Dear colleague,

A single molten zone leaves phosphorus in your silicon rod in a profile set by three pure numbers. Below I derive it, take its limits, and put numbers to a model of your rod.

\section*{Premises and scaling}

The rod has length $D$, constant cross-section and uniform initial concentration $C_0$ (atoms per volume). A zone of fixed length $L\le D$ starts at $x=0$. Its freezing interface is at $x$ and its melting interface at $x+L$. The melt is well mixed, solid and melt have equal density, nothing diffuses in the solid, and nothing escapes to the gas. The solid freezes with $C_s=kC_m$, where $C_m$ is the melt concentration and $k>0$ is constant.

Concentration and length supply two independent units, so $C_s/C_0$ can depend only on
\begin{equation}
\xi=\frac{x}{L},\qquad N=\frac{D}{L},\qquad k .
\end{equation}
The travel speed would be the one quantity carrying a unit of time. No dimensionless group can contain it, and at constant $k$ it drops out.

\section*{The profile}

When the zone advances by $dx$, it takes in $C_0\,dx$ per unit area and leaves $kC_m\,dx$ behind. Hence
\begin{equation}
L\frac{dC_m}{dx}=C_0-kC_m,\qquad C_m(0)=C_0 .
\end{equation}
Solving this and multiplying by $k$ gives
\begin{equation}
\frac{C_s}{C_0}=1-(1-k)e^{-k\xi},\qquad 0\le\xi\le N-1 .
\end{equation}
At $\xi=N-1$ the supply of solid ends. Let $y=(D-x)/L$ be the fraction of the last zone still molten. Its solute content per area is $LyC_m$, and freezing removes $kC_m$ per unit length, so $d(yC_m)/dy=kC_m$. Therefore
\begin{equation}
\frac{C_s}{C_0}=A\,y^{k-1},\qquad A=1-(1-k)e^{-k(N-1)},\qquad 0<y\le1 .
\end{equation}
The two pieces meet at the value $A$. Their integrals over $\xi$ add up to $N$, so all the solute is accounted for. The slope $d(C_s/C_0)/d\xi$ jumps at the joint by
\begin{equation}
(1-k)\left[1-e^{-k(N-1)}\right],
\end{equation}
which is an upward kink for $k<1$ and $N>1$.

\section*{Position: near and far}

For $k\xi\ll1$, expansion of the exponential gives
\begin{equation}
\frac{C_s}{C_0}=k+k(1-k)\xi-\tfrac12k^2(1-k)\xi^2+\dots
\end{equation}
For $k\xi\gg1$ the profile approaches $1$, with the correction $-(1-k)e^{-k\xi}$. For $k\ne1$ the initial tangent reaches the plateau at $\xi=1/k$, so the crossover length is $L/k$. There $C_s/C_0=1-(1-k)/e$.

For $k<1/2$ and a sufficiently long rod, the concentration has doubled from its starting value at
\begin{equation}
\xi_2=\frac1k\ln\frac{1-k}{1-2k}=1+\tfrac32k+\dots\qquad(k\to0).
\end{equation}
Small $k$ thus gives three regimes: $C_s/C_0\approx k$ for $\xi\ll1$, $k\xi$ for $1\ll\xi\ll1/k$, and $1$ for $\xi\gg1/k$.

\section*{Segregation: small, near one, large}

At fixed $\xi$ and $k\to0$,
\begin{equation}
\frac{C_s}{C_0}=k(1+\xi)-k^2\left(\xi+\tfrac12\xi^2\right)+\dots,
\end{equation}
while the last zone gives $kN/y$ to leading order at fixed $N$ and $y$.

Near $k=1$, put $k=1-\delta$. Then
\begin{equation}
\frac{C_s}{C_0}=1-\delta e^{-\xi}-\delta^2\xi e^{-\xi}+\dots,
\end{equation}
and in the last zone $1-\delta\left[e^{-(N-1)}+\ln y\right]+\dots$ at fixed $y$.

For $k\gg1$, use $u=k\xi$:
\begin{equation}
\frac{C_s}{C_0}=k\,e^{-u}+\left(1-e^{-u}\right).
\end{equation}
The first term is an enriched layer of thickness $L/k$; the second rises to the plateau at $1$. The change from a depleted to an enriched start lies at $k=1$.

\section*{Zone length and rod length}

At fixed $0<x\le D-L$ and $k<1$, a longer zone lowers $C_s$, because it lowers $\xi$. As $L\to0$ at fixed $x>0$ and $D>x$, $C_s\to C_0$: the purification is lost. As $L\to D$, the whole rod freezes as one melt, with
\begin{equation}
A=k+k(1-k)(N-1)+\dots
\end{equation}
For a long rod $A\to1$. The crossover is at $N-1=1/k$.

The average of $C_s/C_0$ over the rod before the last zone depends on $k$ and $p=k(N-1)$:
\begin{equation}
M=1-(1-k)\frac{1-e^{-p}}{p}.
\end{equation}
For small $p$, $M=k+\frac12(1-k)p+\dots$; for large $p$, $M=1-(1-k)/p$ up to a term of order $e^{-p}/p$. For $k\ne1$ the small-$p$ line reaches $1$ at $p=2$, which marks this crossover.

\section*{Numbers for phosphorus in silicon}

I take $C_0=$ 10¹⁵ cm$^{-3}$, $L=$ 2 cm and $D=$ 20 cm, with an assumed $k=$ 0.35. The results are those of this model rod.

The crossover length is $L/k=$ 5.71 cm. The two crossover scales $L$ and $L/k$ differ by a factor 2.86, less than a decade, so the intermediate law $k\xi$ has no decade of $x$ to itself. With $p=$ 3.15, the rod is beyond the crossover at $p=2$.

\begin{center}
\begin{tabular}{lcc}
Position & $x$ (cm) & $C_s/C_0$\\
\hline
Start & 0 & 0.35\\
One zone length & 2 & 0.542\\
$L/k$ & 5.71 & 0.761\\
Start of last zone & 18 & 0.972\\
$y=1/10$ & 19.8 & 4.34
\end{tabular}
\end{center}

At one zone length the linear law gives 0.578, above the full result, as it must be for $k<1$ because $e^{-u}\ge1-u$. The concentration comes within a fraction $\epsilon=$ 0.05 of $C_0$ at
\begin{equation}
x_\epsilon=\frac Lk\ln\frac{1-k}{\epsilon},
\end{equation}
which is 14.7 cm and lies before the last zone. The average before the last zone is $M=$ 0.802, or 8.02 × 10¹⁴ cm$^{-3}$.

In the last zone the profile crosses $C_0$ at $y=A^{1/(1-k)}$. This is 0.851 mm beyond the start of that zone. Cut there if you want to keep all the material below $C_0$.

The plot below shows the full profile for $L=$ 2 cm, $D=$ 20 cm and $k=$ 0.35, together with the initial tangent continued by the plateau at 1; it stops short of the end of the rod, where the formula diverges. The profile falls increasingly below the tangent up to $L/k$, then closes in on the plateau, and beyond $D-L$ it turns steeply upward.

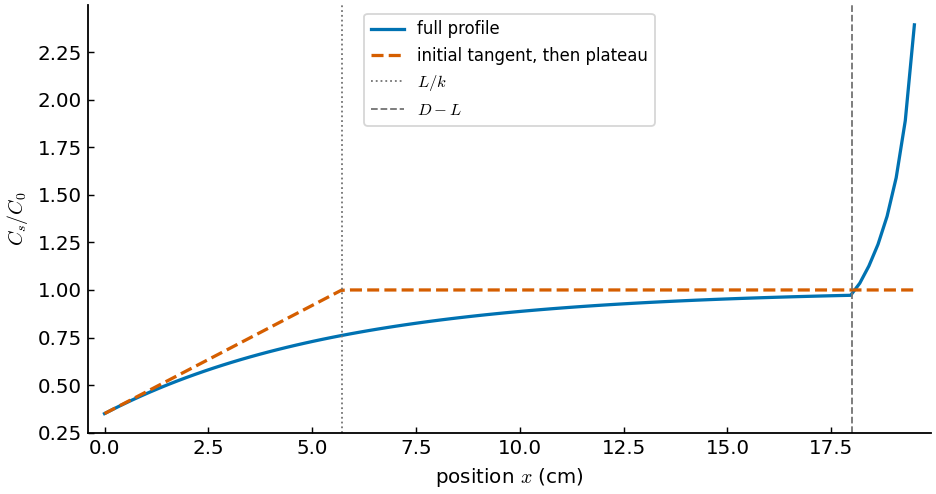

\section*{Reading $k$ from your profile}

For $k<1$ and $x\le D-L$,
\begin{equation}
\ln\left(1-\frac{C_s}{C_0}\right)=\ln(1-k)-\frac{k}{L}x .
\end{equation}
Slope and intercept each give $k$. If they disagree by more than the measurement error, one of the premises is broken.

A small error $\sigma$ in $C_s/C_0$ shifts the logarithm by $\sigma e^{k\xi}/(1-k)$ in magnitude. The amplification is 2.18 at $x=L$ and 20 at $x_\epsilon$. For this logarithmic plot, the same $\sigma$ is amplified less at an early point than at a later one.